\section{Passivity of a fitted scattering model from the eigenvalues of one matrix}

A network with $m$ ports is described by real matrices $A$ ($n\times n$), $B$ ($n\times m$), $C$ ($m\times n$), $D$ ($m\times m$) through
\begin{equation}
S(s)=D+C(sI-A)^{-1}B .
\label{eq:S}
\end{equation}
Time dependence is $e^{st}$, with $s=j\omega$ on the frequency axis. The model is stable: every eigenvalue of $A$ has a negative real part. All ports share the real reference resistance $Z_0>0$. With port voltages $v_k(t)$ and currents $i_k(t)$ into the network, the incident and outgoing waves are
\begin{equation}
a_k=\frac{v_k+Z_0 i_k}{2\sqrt{Z_0}},\qquad b_k=\frac{v_k-Z_0 i_k}{2\sqrt{Z_0}},
\label{eq:waves}
\end{equation}
so that $v_ki_k=a_k^2-b_k^2$. The superscript $H$ denotes the conjugate transpose, $\|\cdot\|$ the largest singular value of a matrix, and $|\cdot|$ the length of a vector.

The model is called passive if, for every real square-integrable incident wave and every time $t_0$, the energy absorbed up to $t_0$ is not negative:
\begin{equation}
\int_{-\infty}^{t_0}\left(|a(t)|^2-|b(t)|^2\right)dt\ge 0 .
\label{eq:energy}
\end{equation}

\subsection*{Problem 1: From energy to singular values}

(a) Show that a stable model is passive if and only if $\|S(j\omega)\|\le 1$ for all real $\omega$. (b) A single port has impedance $Z$ with $\mathrm{Re}\,Z>0$. Find $1-|S|^2$, and evaluate the margin $1-|S|$ for an assumed port resistance of 0.005~$\Omega$ and an assumed reference resistance of 50~$\Omega$.

\paragraph{Solution.}
(a) Suppose $\|S(j\omega)\|\le1$ for all $\omega$. Let $a'$ equal $a$ up to $t_0$ and vanish afterwards, and let $b'$ be its response. The impulse response $D\delta(t)+Ce^{At}B$ for $t\ge0$ is causal, so $b'=b$ up to $t_0$. Parseval's theorem then gives
\begin{equation}
\int_{-\infty}^{t_0}|b|^2dt\le\int_{-\infty}^{\infty}|b'|^2dt
=\int_{-\infty}^{\infty}|S(j\omega)\hat a'(\omega)|^2\frac{d\omega}{2\pi}
\le\int_{-\infty}^{t_0}|a|^2dt ,
\end{equation}
which is \eqref{eq:energy}.

Conversely, suppose $\|S(j\omega_1)\|>1$. By continuity $\omega_1$ can be taken nonzero, and there is a vector $u$ with $|S(j\omega)u|>|u|$ on an interval around $\omega_1$ that excludes zero. Let $\hat a=u$ on this interval, $\hat a=u^*$ on its mirror image at negative frequency, and $\hat a=0$ elsewhere. This wave is real because $\hat a(-\omega)=\hat a(\omega)^*$. Since $S(-j\omega)=S(j\omega)^*$, the inequality $|S\hat a|>|\hat a|$ holds on the mirror interval too, and the total absorbed energy is negative. Hence \eqref{eq:energy} fails for large enough $t_0$.

(b) Equation \eqref{eq:waves} gives $S=(Z-Z_0)/(Z+Z_0)$, and therefore
\begin{equation}
1-|S|^2=\frac{4Z_0\,\mathrm{Re}\,Z}{|Z+Z_0|^2}.
\end{equation}
For a real $Z=R<Z_0$ the margin is $1-|S|=2R/(R+Z_0)$. With the assumed values it is 2.00 × 10⁻⁴. A fit error of this size, directed towards $-1$, uses up the whole margin.

\subsection*{Problem 2: The matrix behind a unit singular value}

Assume that no singular value of $D$ equals 1. A unit singular value of $S(j\omega)$ means that nonzero vectors $u,v$ exist with
\begin{equation}
S(j\omega)u=v,\qquad S(j\omega)^Hv=u .
\label{eq:pair}
\end{equation}
Rewrite \eqref{eq:pair} as an eigenvalue equation that does not contain $u$ and $v$.

\paragraph{Solution.}
Introduce the two state vectors
\begin{equation}
x=(j\omega I-A)^{-1}Bu,\qquad y=(-j\omega I-A^T)^{-1}C^Tv .
\end{equation}
They obey
\begin{equation}
j\omega x=Ax+Bu,\qquad j\omega y=-A^Ty-C^Tv .
\label{eq:states}
\end{equation}
Since the matrices are real, $S(j\omega)^H=D^T+B^T(-j\omega I-A^T)^{-1}C^T$. The pair \eqref{eq:pair} becomes
\begin{equation}
v-Du=Cx,\qquad u-D^Tv=B^Ty .
\label{eq:uv}
\end{equation}
Define $R=I-D^TD$ and $Q=I-DD^T$. Both are invertible by the assumption on $D$. Inserting $v=Cx+Du$ into the second equation gives
\begin{equation}
u=R^{-1}(D^TCx+B^Ty).
\end{equation}
With the identity $I+DR^{-1}D^T=Q^{-1}$, the first equation then gives
\begin{equation}
v=Q^{-1}Cx+DR^{-1}B^Ty .
\end{equation}
Substitution into \eqref{eq:states} yields
\begin{equation}
M\begin{pmatrix}x\\y\end{pmatrix}=j\omega\begin{pmatrix}x\\y\end{pmatrix},\quad
M=\begin{pmatrix}A+BR^{-1}D^TC & BR^{-1}B^T\\[2pt] -C^TQ^{-1}C & -A^T-C^TDR^{-1}B^T\end{pmatrix}.
\label{eq:M}
\end{equation}
The off-diagonal blocks are symmetric, and the lower right block is minus the transpose of the upper left one. Thus $JM$ is symmetric for
\begin{equation}
J=\begin{pmatrix}0&I\\-I&0\end{pmatrix},
\end{equation}
which is the definition of a real Hamiltonian matrix. From $JMJ^{-1}=-M^T$ it follows that $-\lambda$ is an eigenvalue whenever $\lambda$ is.

\subsection*{Problem 3: The equivalence}

Prove the determinant identity
\begin{equation}
\det(sI-M)=\det(sI-A)\,\det(sI+A^T)\,\frac{\det\!\left[I-S(-s)^TS(s)\right]}{\det(I-D^TD)}
\label{eq:det}
\end{equation}
for every $s$ that is an eigenvalue of neither $A$ nor $-A^T$. Deduce that $S(j\omega)$ has a unit singular value if and only if $j\omega$ is an eigenvalue of $M$.

\paragraph{Solution.}
Collect \eqref{eq:states} and \eqref{eq:uv} in the block matrices
\begin{equation}
F=\begin{pmatrix}A&0\\0&-A^T\end{pmatrix},\;
G=\begin{pmatrix}B&0\\0&-C^T\end{pmatrix},\;
H=\begin{pmatrix}C&0\\0&B^T\end{pmatrix},\;
N=\begin{pmatrix}-D&I\\I&-D^T\end{pmatrix}.
\end{equation}
Equation \eqref{eq:uv} says that $N$ maps $(u,v)$ to $H(x,y)$, so $M=F+GN^{-1}H$. The rule $\det(I-XY)=\det(I-YX)$ gives
\begin{equation}
\det(sI-M)=\det(sI-F)\,\frac{\det\!\left[N-H(sI-F)^{-1}G\right]}{\det N}.
\end{equation}
The diagonal blocks of $H(sI-F)^{-1}G$ are $S(s)-D$ and $-B^T(sI+A^T)^{-1}C^T=S(-s)^T-D^T$. Hence
\begin{equation}
N-H(sI-F)^{-1}G=\begin{pmatrix}-S(s)&I\\I&-S(-s)^T\end{pmatrix}.
\end{equation}
Exchanging the two block rows shows that its determinant is $(-1)^m\det[I-S(-s)^TS(s)]$. In the same way $\det N=(-1)^m\det(I-D^TD)$. The signs cancel, and \eqref{eq:det} follows.

Set $s=j\omega$. Stability makes $\det(j\omega I-A)$ and $\det(j\omega I+A^T)$ nonzero, and $S(-j\omega)^T=S(j\omega)^H$. Therefore $\det(j\omega I-M)=0$ if and only if $\det[I-S(j\omega)^HS(j\omega)]=0$, which states that a singular value of $S(j\omega)$ equals 1. The proof used stability and the condition on $D$; it did not require the state-space model to have the smallest possible number of states.

\subsection*{Problem 4: From eigenvalues to passivity}

Let $\|D\|<1$. (a) Show that if $M$ has no imaginary eigenvalue, zero included, then $\|S(j\omega)\|<1$ at all frequencies. (b) If imaginary eigenvalues exist, show how finitely many further evaluations of $S$ decide whether the model is passive.

\paragraph{Solution.}
(a) The function $\|S(j\omega)\|$ is continuous, because $A$ has no imaginary eigenvalue, and it tends to $\|D\|<1$ as $|\omega|\to\infty$. If it were at least 1 somewhere, the intermediate value theorem would give a frequency at which it equals 1. By Problem 3 this frequency would supply an imaginary eigenvalue of $M$, a contradiction. By Problem 1 the model is passive.

(b) Equation \eqref{eq:det} gives $M$ at most $2n$ imaginary eigenvalues. They divide the frequency axis into open intervals on which no singular value equals 1. On each interval $\|S\|-1$ therefore keeps its sign, and one evaluation at an interior point finds that sign. The model is passive if and only if all signs are negative. An imaginary eigenvalue is thus a candidate for the edge of a violation; a curve that touches 1 from below also produces one.

\subsection*{Problem 5: Two building blocks}

Use a frequency unit $f_u$ and the scaled variable $p=s/(2\pi f_u)$, so that $p=j\nu$ with $\nu=f/f_u$. Consider the scalar function
\begin{equation}
h=d+\frac{g-d}{1+z},\qquad |d|<1,
\label{eq:h}
\end{equation}
with real $d,g$ and one of two choices of $z$:
\begin{equation}
\text{low-pass: } z=\frac{p}{\alpha},\qquad
\text{resonant: } z=\frac{p^2+\nu_0^2}{2\gamma p},
\label{eq:z}
\end{equation}
where $\alpha,\gamma,\nu_0>0$. Find the characteristic polynomial of $M$ and the frequencies at which $|h|=1$.

\paragraph{Solution.}
The low-pass block has the one-state form $A=-\alpha$, $B=1$, $C=\alpha(g-d)$. The resonant block has
\begin{equation}
A=\begin{pmatrix}0&\nu_0\\-\nu_0&-2\gamma\end{pmatrix},\quad
B=\begin{pmatrix}0\\1\end{pmatrix},\quad
C=\begin{pmatrix}0&2\gamma(g-d)\end{pmatrix}.
\end{equation}
Both are stable. In both cases $z$ changes sign with $p$. With
\begin{equation}
K=\frac{g^2-1}{1-d^2},
\end{equation}
direct multiplication gives
\begin{equation}
1-h(z)h(-z)=(1-d^2)\,\frac{z^2+K}{z^2-1}.
\label{eq:hh}
\end{equation}
The product $\det(pI-A)\det(pI+A^T)$ equals $\alpha^2(z^2-1)$ for the low-pass block and $4\gamma^2p^2(z^2-1)$ for the resonant one. Identity \eqref{eq:det} then gives the polynomials
\begin{equation}
\text{low-pass: } p^2+\alpha^2K,\qquad
\text{resonant: } (p^2+\nu_0^2)^2+4\gamma^2Kp^2 .
\label{eq:poly}
\end{equation}

On the frequency axis $z=j\xi$ with real $\xi$, and \eqref{eq:hh} becomes
\begin{equation}
1-|h|^2=(1-d^2)\,\frac{\xi^2-K}{1+\xi^2}.
\label{eq:margin}
\end{equation}
For $|g|>1$, so that $K>0$, the condition $|\xi|=\sqrt K$ gives the edges
\begin{equation}
\nu_c=\alpha\sqrt K,\qquad
\nu_\pm=\sqrt{\nu_0^2+\gamma^2K}\pm\gamma\sqrt K .
\label{eq:edges}
\end{equation}
The low-pass block violates passivity for $|\nu|<\nu_c$, and the resonant one for $\nu_-<|\nu|<\nu_+$. For $|g|<1$, \eqref{eq:margin} is positive at all frequencies, and neither polynomial has an imaginary root. For $g=\pm1$ both have imaginary roots although $|h|\le1$: this is the touching case of Problem 4.

\subsection*{Problem 6: A power distribution network from 1 MHz to 10 GHz}

A model system is a supply network with a resistive load and no regulator. It has two equivalent ports, so $S_{11}=S_{22}$ and $S_{12}=S_{21}$. Its S-parameters were fitted from 1~MHz to 10~GHz. Opposite-phase excitation sees $h_o=S_{11}-S_{21}$, fitted by a low-pass block. In-phase excitation sees $h_e=S_{11}+S_{21}$, fitted by a resonant block. The parameters are assumed, with $f_u=$ 1~GHz:

\begin{center}
\begin{tabular}{lll}
 & opposite-phase & in-phase\\ \hline
$d$ & −0.9 & −0.8\\
$g$ & −1.0002 & −1.02\\
rate & $\alpha f_u=$ 10 MHz & $\gamma f_u=$ 0.6 GHz\\
centre & none & $\nu_0f_u=$ 12 GHz
\end{tabular}
\end{center}

(a) Is the model passive inside the fitted band, and is it passive at all frequencies? (b) What happens in the opposite-phase mode when both ports are shorted? (c) Change $g$ in both blocks so that the model becomes passive, and find the largest change of $S$ within the band.

\paragraph{Solution.}
(a) With the orthogonal symmetric matrix
\begin{equation}
T=\frac{1}{\sqrt2}\begin{pmatrix}-1&1\\1&1\end{pmatrix},\qquad
S=T\begin{pmatrix}h_o&0\\0&h_e\end{pmatrix}T,
\end{equation}
the singular values of $S$ are $|h_o|$ and $|h_e|$. Those of $D$ are 0.900 and 0.800, so $\|D\|<1$ and the test applies. The model has three states, and $M$ is a $6\times6$ matrix. By \eqref{eq:det} its characteristic polynomial is the product of the two polynomials in \eqref{eq:poly}.

Both blocks have $|g|>1$, so all six eigenvalues are imaginary. In ordinary frequency they lie at plus and minus 0.459 MHz, 11.80 GHz and 12.20 GHz. Equation \eqref{eq:margin} gives the signs between them. The opposite-phase mode violates passivity from dc to the first edge, and the in-phase mode does so between the other two.

The first edge lies below the fitted band and the other two lie above it. Every singular value is therefore below 1 throughout the band, and a sweep of the band, however fine, finds no violation. The model is nevertheless not passive.

(b) At dc the opposite-phase port impedance is
\begin{equation}
Z_o(0)=Z_0\,\frac{1+g}{1-g},
\end{equation}
which is −0.00500 $\Omega$ for the reference resistance of Problem 1: a negative resistance. Shorted ports return $a=-b$, so free motion requires $1+h_o=0$. Equations \eqref{eq:h} and \eqref{eq:z} give
\begin{equation}
p=-\alpha\,\frac{1+g}{1+d}.
\label{eq:short}
\end{equation}
Here $1+g<0$ and $1+d>0$, so the root is positive. The waves grow as $e^{t/\tau}$ with $\tau=1/(2\pi f_up)$, which is 7.96 $\mu$s. The stable model becomes unstable when it is connected to a passive termination.

(c) Keep all poles and $D$, and change $g$, which enters through $C$ alone. For the opposite-phase mode, require the dc resistance of Problem 1, 0.005 $\Omega$. This gives $g=(R-Z_0)/(R+Z_0)$, or −0.999800. For the in-phase mode assume the new value −0.99. Both now satisfy $|g|<1$, so $K<0$. The roots of \eqref{eq:poly} are
\begin{equation}
p=\pm\alpha\sqrt{|K|},\qquad
p=\pm\gamma\sqrt{|K|}\pm j\sqrt{\nu_0^2-\gamma^2|K|},
\end{equation}
each with the $K$ of its own block and with independent signs in the second expression. The real parts, multiplied by $f_u$, have magnitudes 0.459 MHz and 141 MHz. No eigenvalue is imaginary and $\|D\|<1$, so by Problem 4 the changed model is passive at all frequencies, inside and outside the fitted band. In \eqref{eq:short} $1+g$ is now positive, and the opposite-phase motion with shorted ports decays.

The in-phase singular value $|h_e|$ of the fitted model rises above 1 only beyond the end of the fitted band, between 11.80 and 12.20 GHz, while the curve for the changed model stays below 1. Both are plotted against frequency, for $g=$ −1.02 and $g=$ −0.99, with $d=$ −0.8, $\gamma f_u=$ 0.6 GHz and $\nu_0f_u=$ 12 GHz held fixed.

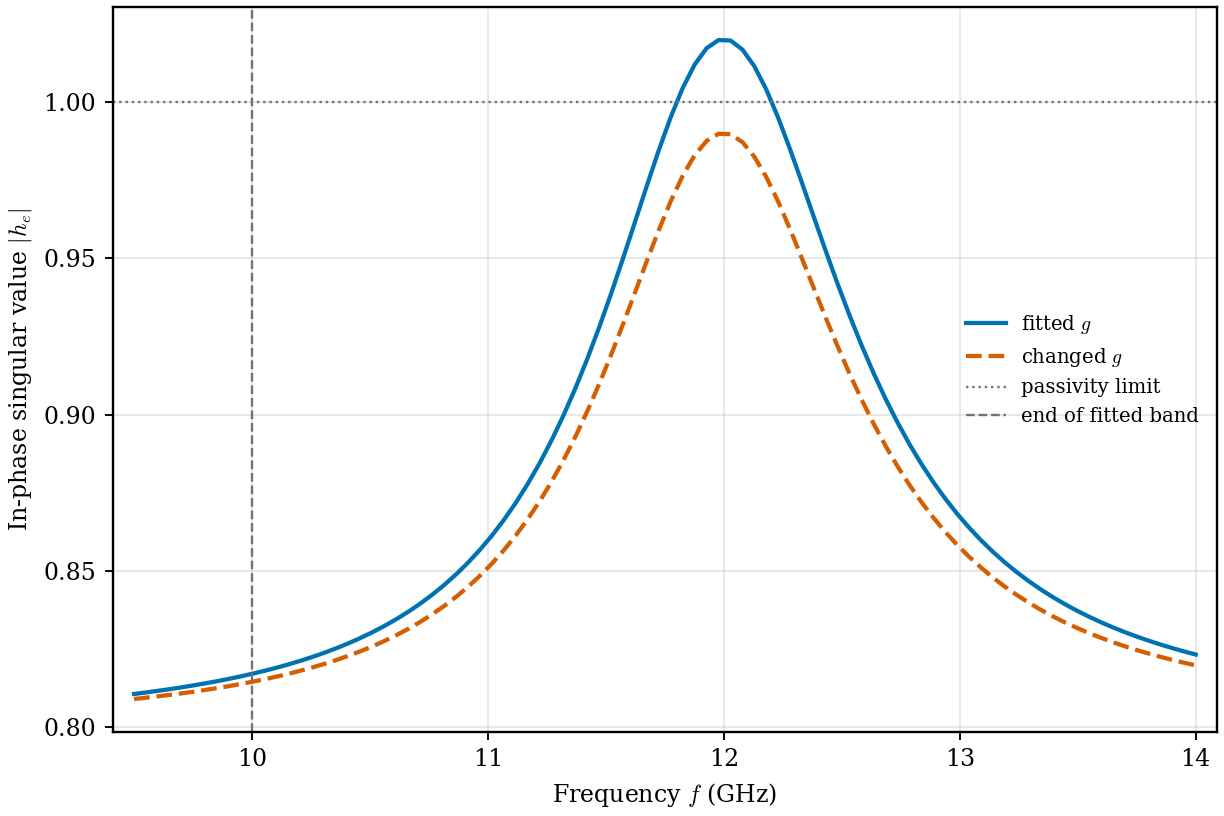

The price follows from \eqref{eq:h}. A change $\Delta g$ alters a mode by $|\Delta g|/\sqrt{1+\xi^2}$. Within the band this is largest at the lower edge for the opposite-phase mode, where it is 3.98 × 10⁻⁴, and at the upper edge for the in-phase mode, where it is 0.00789. The norm of the change of $S$ is the larger of the two modal changes at each frequency, so its maximum over the band is 0.00789, reached at 10 GHz.